## Appendix: Oxygen potential jump at the hydrogen–oxygen equivalence point

### 1. Premises and governing equation

Humid nitrogen holds small amounts of hydrogen and oxygen, which equilibrate through

$$\mathrm{H_2O \rightleftharpoons H_2 + \tfrac12 O_2},\qquad K_d=\frac{p_{\mathrm{H_2}}\,p_{\mathrm{O_2}}^{1/2}}{p_{\mathrm{H_2O}}}.$$

The gases are ideal, nitrogen does not react, and the copper being annealed exchanges no net hydrogen or oxygen with the gas. Lower-case pressures are in units of $p^0=1$ bar. The equilibrium water pressure is $w$. The oxygen potential, per mole of $\mathrm{O_2}$ and relative to the ideal gas at $p^0$, is $\mu=RT\ln p_{\mathrm{O_2}}$.

At fixed volume and temperature, dissociation adds two molecules of $\mathrm{H_2}$ for each $\mathrm{O_2}$. The excess

$$e=p_{\mathrm{O_2}}-\tfrac12 p_{\mathrm{H_2}}$$

therefore keeps its feed value. It is positive for surplus oxygen, negative for surplus hydrogen and zero at the equivalence point. With $s=\sqrt{p_{\mathrm{O_2}}}$, mass action gives $p_{\mathrm{H_2}}=K_dw/s$. Inserting this in $e$ and multiplying by $s$ yields

$$s^3-es-B=0,\qquad B=\tfrac12K_dw.$$

At $e=0$ the oxygen pressure is

$$p_c=B^{2/3}=\left(\tfrac12K_dw\right)^{2/3},$$

and the hydrogen pressure is $2p_c$.

### 2. Dimensional analysis

Let capitals denote pressures with their dimension, so that $P=p\,p^0$ and $E=e\,p^0$. The equation becomes

$$P_{\mathrm{O_2}}^{3/2}-E\,P_{\mathrm{O_2}}^{1/2}=\tfrac12kW,\qquad k=K_d\,(p^0)^{1/2}=\frac{P_{\mathrm{H_2}}P_{\mathrm{O_2}}^{1/2}}{P_{\mathrm{H_2O}}}.$$

The constant $k$ does not depend on the choice of $p^0$. Water and dissociation enter through the product $kW$, whose dimension is pressure to the power 3/2. It supplies the pressure scale $(kW/2)^{2/3}$, which is $p_c$ in units of $p^0$. One dimensionless group remains:

$$\varepsilon=\frac{e}{p_c},\qquad \sigma=\frac{s}{\sqrt{p_c}},\qquad \sigma^3-\varepsilon\sigma-1=0.$$

Solved for the excess, this reads $\varepsilon=\sigma^2-1/\sigma$. Its derivative $2\sigma+1/\sigma^2$ is positive, and $\varepsilon$ runs from $-\infty$ to $\infty$ as $\sigma$ runs from 0 to $\infty$. Each excess thus has one positive root, and $\mu$ rises monotonically with $e$.

### 3. Small and large excess

**Near equivalence, $|\varepsilon|\ll1$.** Insert $\sigma=1+a\varepsilon+b\varepsilon^2+c\varepsilon^3$ in the cubic. The successive orders require $3a=1$, $3b+3a^2=a$ and $3c+6ab+a^3=b$, so $a=1/3$, $b=0$ and $c=-1/81$. Hence

$$\ln\frac{p_{\mathrm{O_2}}}{p_c}=\frac{2\varepsilon}{3}-\frac{\varepsilon^2}{9}+O(\varepsilon^4).$$

**Surplus oxygen, $\varepsilon\gg1$.** Put $\sigma=\sqrt\varepsilon\,y$ and $u=\varepsilon^{-3/2}$. Then $y^3-y=u$, whose root near 1 is $y=1+u/2-3u^2/8+O(u^3)$. Squaring gives

$$p_{\mathrm{O_2}}=e+\frac{B}{\sqrt e}-\frac{B^2}{2e^2}+\dots$$

The leading term is the surplus oxygen itself. The next term is the oxygen released by dissociating water.

**Surplus hydrogen, $\varepsilon\ll-1$.** Put $\sigma=z/|\varepsilon|$ and $v=|\varepsilon|^{-3}$. Then $z+vz^3=1$, so $z=1-v+O(v^2)$ and

$$p_{\mathrm{O_2}}=\frac{B^2}{e^2}\left(1-\frac{2B^2}{|e|^3}+\dots\right).$$

The leading term is mass action with $p_{\mathrm{H_2}}=2|e|$.

**The jump.** Let $J(e)=\mu(e)-\mu(-e)$ for $e>0$. The logarithms of the outer expansions are $\ln\varepsilon+u-u^2$ on the oxygen side and $-2\ln\varepsilon-2v$ on the hydrogen side. Since $u^2=v=\varepsilon^{-3}$, their difference gives

$$\frac{J}{RT}=3\ln\varepsilon+\varepsilon^{-3/2}+\varepsilon^{-3}+O(\varepsilon^{-9/2}),\qquad \varepsilon\gg1,$$

$$\frac{J}{RT}=\frac{4\varepsilon}{3}+O(\varepsilon^5),\qquad \varepsilon\ll1.$$

The even terms cancel in the second line, and the cubic term of the logarithm is zero. With $\Delta G^\circ=-RT\ln K_d$, the leading outer term is

$$J\simeq 2\Delta G^\circ+RT\ln\frac{4e^3}{w^2}.$$

The jump is thus a continuous rise whose height depends on the chosen excess.

### 4. Crossovers and the steepest point

The oxygen-side asymptote $\sigma^2=\varepsilon$ meets the equivalence value $\sigma^2=1$ at $\varepsilon=1$. The hydrogen-side asymptote $\sigma^2=\varepsilon^{-2}$ meets it at $\varepsilon=-1$. The crossovers therefore lie at $e=\pm p_c$. There the cubic gives $p_{\mathrm{O_2}}/p_c=$ 1.75 on the oxygen side and 0.466 on the hydrogen side.

The slope of the oxygen potential follows from $\varepsilon(\sigma)$:

$$\frac{1}{RT}\frac{d\mu}{d\varepsilon}=\frac{2/\sigma}{2\sigma+1/\sigma^2}=\frac{2\sigma}{2\sigma^3+1}.$$

Its derivative with respect to $\sigma$ has the sign of $1-4\sigma^3$. The maximum is at $\sigma^3=1/4$, which corresponds to

$$e_i=-\frac{3}{4^{2/3}}\,p_c,\qquad p_{\mathrm{O_2}}=\frac{p_c}{4^{2/3}}.$$

The steepest point is on the hydrogen side, displaced from equivalence by an amount of order $p_c$. The slope there is $4^{2/3}/3$, which is $2^{1/3}$ times the slope $2/3$ at equivalence. Reading the inflection of $\mu(e)$ as the equivalence point therefore places it too far toward hydrogen by $|e_i|$.

### 5. Water pressure, dissociation constant and temperature

Differentiating the cubic at fixed $e$ gives the weight with which water and dissociation act:

$$n=\left(\frac{\partial\ln p_{\mathrm{O_2}}}{\partial\ln w}\right)_{e,K_d}=\left(\frac{\partial\ln p_{\mathrm{O_2}}}{\partial\ln K_d}\right)_{e,w}=\frac{2}{2\sigma^3+1}.$$

It tends to 2 for surplus hydrogen, equals $2/3$ at equivalence and tends to 0 for surplus oxygen. At fixed nonzero $e$, the crossover in water pressure and the crossover in the constant are

$$w_\times=\frac{2|e|^{3/2}}{K_d},\qquad K_\times=\frac{2|e|^{3/2}}{w}.$$

| Regime at fixed $e$ | Oxygen pressure with leading correction |
|---|---|
| $w\ll w_\times$ or $K_d\ll K_\times$, $e>0$ | $e+K_dw/(2\sqrt e)$ |
| $w\ll w_\times$ or $K_d\ll K_\times$, $e<0$ | $[K_d^2w^2/(4e^2)]\,[1-K_d^2w^2/(2\lvert e\rvert^3)]$ |
| $w\gg w_\times$ or $K_d\gg K_\times$, either sign | $(K_dw/2)^{2/3}+2e/3$ |

For temperature, take a dissociation enthalpy $\Delta H>0$ and entropy $\Delta S$ independent of $T$, so that $\ln K_d=-\Delta H/(RT)+\Delta S/R$. At fixed $w$,

$$\frac{d\ln p_c}{dT}=\frac{2\Delta H}{3RT^2}.$$

Setting $K_d=K_\times$ gives the crossover temperature at fixed $e$ and $w$:

$$T_\times=\frac{\Delta H}{\Delta S-R\ln(2|e|^{3/2}/w)},$$

provided the denominator is positive. Below $T_\times$ the excess sets the regime. Above it, dissociation of water does.

### 6. Feed water in place of equilibrium water

Let $w_0$ be the water pressure after complete recombination of the feed, and let $x$ be the part that dissociates, so that $w=w_0-x$. For $e\ge0$, $p_{\mathrm{H_2}}=x$ and $p_{\mathrm{O_2}}=e+x/2$. For $e\le0$, $p_{\mathrm{O_2}}=x/2$ and $p_{\mathrm{H_2}}=2|e|+x$. In both cases mass action implies $x\sqrt{x/2}\le K_dw_0$, and hence

$$\frac{x}{w_0}\le d,\qquad d=\frac{2}{w_0}\left(\frac{K_dw_0}{2}\right)^{2/3}.$$

The bound $d$ is below 1 for $w_0>2K_d^2$. Since $n<2$, replacing $w$ by $w_0$ then changes $\mu$ by at most $-2RT\ln(1-d)$. At equivalence, $p_{\mathrm{O_2}}^{3/2}=K_d(w_0-2p_{\mathrm{O_2}})/2$, and to first order in $d$

$$p_{\mathrm{O_2}}=\left(\frac{K_dw_0}{2}\right)^{2/3}\left(1-\frac{2d}{3}\right).$$

### 7. Numbers for the copper anneal

The total pressure is $p^0$, the temperature is 1100 K and the feed contains 5 ppm water. The model uses an assumed $\Delta H$ of 248 kJ/mol and an assumed $\Delta S$ of 55 J/(mol K). These give $\Delta G^\circ=$ 187.5 kJ/mol and $K_d=$ 1.25 × 10⁻⁹. All numbers below belong to this model.

The equivalence pressure $p_c$ is 2.14 × 10⁻¹⁰ in units of $p^0$, or 0.214 ppb. This is also the distance of each crossover from equivalence. Between the two crossovers $\mu$ rises by 12.1 kJ/mol. The steepest point lies at an excess of −0.254 ppb. The scale $p_c$ grows by 1.64 percent per kelvin.

For an excess of 10 ppb of either sign, the cubic gives:

| Feed | $p_{\mathrm{O_2}}$ | $p_{\mathrm{H_2}}$ | $\mu$ in kJ/mol |
|---|---|---|---|
| surplus hydrogen, $e<0$ | 9.75 × 10⁻¹⁴ | 2.00 × 10⁻⁸ | −274.0 |
| equivalence, $e=0$ | 2.14 × 10⁻¹⁰ | 4.27 × 10⁻¹⁰ | −203.7 |
| surplus oxygen, $e>0$ | 1.00 × 10⁻⁸ | 6.23 × 10⁻¹¹ | −168.4 |

Here $|\varepsilon|=$ 46.8, and the jump is 105.6 kJ/mol. At this excess the crossover water content is 1600 ppm, and the crossover temperature at the given water content is 1397 K. Making the gas ten times drier at fixed excess raises the leading term of the jump by 42.1 kJ/mol.

The expansions also show where each leading term serves. Its relative first correction reaches 1 percent at $e=$ 4.60 ppb for surplus oxygen, at $|e|=$ 1.25 ppb for surplus hydrogen, and at $|e|=$ 0.00320 ppb around equivalence. The excesses in the table lie beyond the first two marks.

How does the water content change the height and sharpness of the jump? The plot shows $\mu$ from the full cubic against the excess $e$ at 1100 K, for water contents of 5, 50 and 500 ppm. Added water raises $\mu$ much more on the hydrogen side than on the oxygen side, so the steep step of the driest gas flattens into a gradual rise.

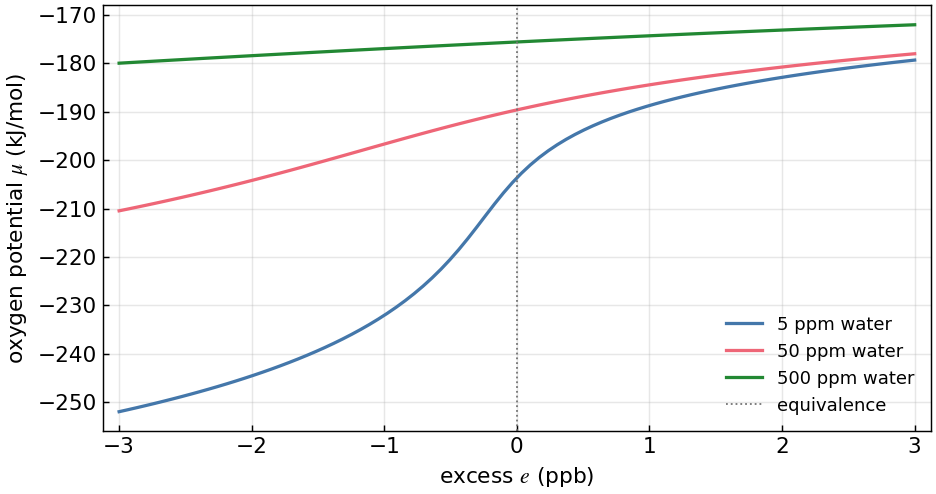

Taking the feed water for $w$ is justified here: the dissociated fraction is at most 8.55 × 10⁻⁵, and the resulting change in $\mu$ is at most 1.56 J/mol.

To turn the result into a feed limit, consider a model metal film that oxidises above an assumed oxygen pressure $p_b$ of 3 × 10⁻⁹ in units of $p^0$. Because $p_{\mathrm{O_2}}$ rises monotonically with $e$, the film stays metallic for

$$e<e_b=p_b-\frac{K_dw}{2\sqrt{p_b}}.$$

The limit $e_b$ is 2.94 ppb. At equivalence, the same film stays metallic up to a water content $2p_b^{3/2}/K_d$ of 263 ppm. The first limit controls surplus oxygen in the feed. The second controls oxygen supplied by water alone.